Dear colleague,

The test limit for your standby leakage can be derived from two Gaussian modes, one that the tester sees and one that it does not. Let $x=\log_{10}(I/I_0)$ be the true leakage of a microcontroller after log transformation, with $I_0=1$ µA, so that differences in $x$ are in decades. The tester reads $y=x+e$ once. The part passes if $y\le t$ and is good if $x\le U$.

**Premises.** The product value $x$ is normal with mean $m$ and standard deviation $\sigma_p$. The noise $e$ is normal with mean zero and standard deviation $\sigma_e$, independent of $x$. A passed bad part (escape) costs $C_e>0$, a rejected good part (overkill) costs $C_o>0$, and correct decisions cost nothing. All parameters are known. $\Phi$ and $\varphi$ are the standard normal distribution function and density, and $z$ is defined by $\Phi(z)=C_e/(C_e+C_o)$.

## The two-mode model

Set $\sigma_p=\sigma_e=a$ and $u=(U-m)/a$. Rotate the two independent modes by 45°:

$$v=\frac{(x-m)+e}{\sqrt2\,a},\qquad w=\frac{(x-m)-e}{\sqrt2\,a}.$$

The rotation keeps $v$ and $w$ independent and standard normal. The reading fixes $v$, because $y=m+\sqrt2\,a\,v$, and says nothing about $w$. Since $x=m+a(v+w)/\sqrt2$, a part is good when $w\le\sqrt2\,u-v$. At a given reading this has probability $\Phi(\sqrt2\,u-v)$.

Passing all parts with $v\le c$ gives the expected cost per part

$$C(c)=C_e\int_{-\infty}^{c}\left[1-\Phi(\sqrt2\,u-v)\right]\varphi(v)\,dv+C_o\int_{c}^{\infty}\Phi(\sqrt2\,u-v)\,\varphi(v)\,dv,$$

with the derivative

$$C'(c)=\varphi(c)\left[C_e-(C_e+C_o)\,\Phi(\sqrt2\,u-c)\right].$$

The bracket rises steadily from $-C_o$ to $C_e$, so $C$ has a single minimum, where $\sqrt2\,u-c=z$. Hence $c=\sqrt2\,u-z$, and

$$t=m+2(U-m)-\sqrt2\,a\,z,\qquad g=U-t=\sqrt2\,a\,z-(U-m).$$

Here $g$ is the guard band. It is positive when $z>u/\sqrt2$. For a smaller $z$ the best test limit lies above $U$: the reading is then more likely to be high through noise than the cost of an escape can outweigh.

## Numbers

Take a specification limit $U=$ 0.5, an assumed mean $m=$ 0.3 and an assumed common spread $a=$ 0.1. Let the assumed costs be $C_e=$ 20 and $C_o=$ 1, in units of the value of one good part. These are values of the model, not of a particular product.

| Quantity | Value |
|---|---|
| Quantile $z$ | 1.67 |
| Test limit $t$ | 0.4641 |
| Guard band $g$ | 0.0359 decades |
| Specification limit as a current | 3.16 µA |
| Test limit as a current | 2.91 µA |
| Escapes, share of all parts | 0.556 % |
| Overkill, share of all parts | 10.6 % |
| Expected cost per part at $t$ | 0.217 |
| Expected cost per part with the test limit at $U$ | 0.230 |

The guard band vanishes at the cost ratio

$$\frac{C_e}{C_o}=\frac{\Phi(u/\sqrt2)}{1-\Phi(u/\sqrt2)},$$

which is 11.7 here. The chosen cost ratio is larger, so the limit is tightened.

## Comparison with the general statement

For unequal spreads, let $S=\sqrt{\sigma_p^2+\sigma_e^2}$ and rotate the standardised modes by the angle whose tangent is $\sigma_e/\sigma_p$. The hidden mode becomes

$$w=\frac{1}{S}\left[\frac{\sigma_e}{\sigma_p}(x-m)-\frac{\sigma_p}{\sigma_e}\,e\right],$$

again standard normal and independent of $y$. Direct substitution gives

$$x=m+r(y-m)+s\,w,\qquad r=\frac{\sigma_p^2}{S^2},\qquad s=\sigma_e\sqrt r.$$

The same cost balance now requires $U-m-r(t-m)=zs$, so

$$t=m+\frac{U-m-zs}{r},\qquad g=\frac{z\,\sigma_e S}{\sigma_p}-\frac{\sigma_e^2}{\sigma_p^2}(U-m).$$

With $\sigma_p=\sigma_e=a$ one has $r=1/2$ and $s=a/\sqrt2$, and the two-mode result returns term by term.

For $C_e>C_o$ and $U>m$, as in the example above, $z$ is positive and the two terms of $g$ compete. The first lowers the test limit and so protects against escapes. The second corrects for the fact that a reading above the mean $m$ belongs, on average, to a part closer to $m$. Keep every parameter above except the noise, and lower that to an assumed $\sigma_e=$ 0.05. The general formula gives $t=$ 0.4567 and $g=$ 0.0433 decades. The quieter tester thus needs the wider guard band in this example: the first term falls from 0.236 to 0.0933 decades, but the second falls further, from 0.200 to 0.0500 decades. A guard band set as a fixed multiple of $\sigma_e$ would have moved in the opposite direction.

The guard band of minimum cost is compared here with a fixed multiple of $\sigma_e$, chosen to agree with it at $\sigma_e=$ 0.1, while $\sigma_p=$ 0.1, $U=$ 0.5, $m=$ 0.3, $C_e=$ 20 and $C_o=$ 1 are held fixed. As the noise falls from 0.1 to 0.05, the fixed multiple shrinks steadily, whereas $g$ first rises, passes a maximum and still ends higher than it began. Only at smaller noise does $g$ fall towards zero as well.

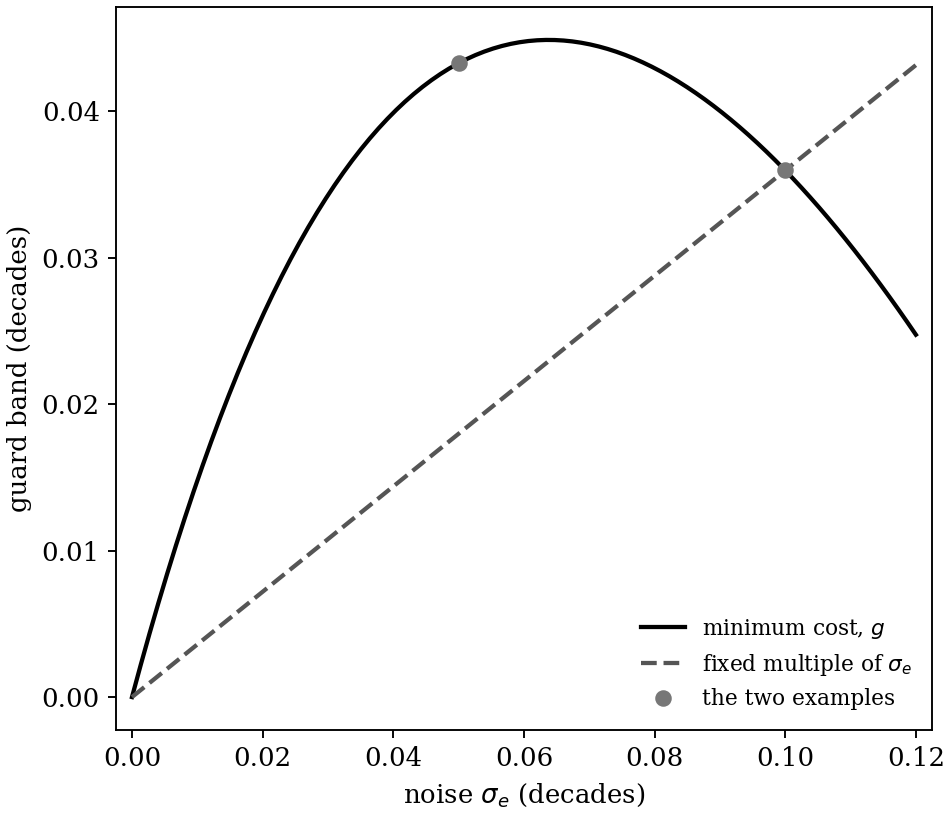

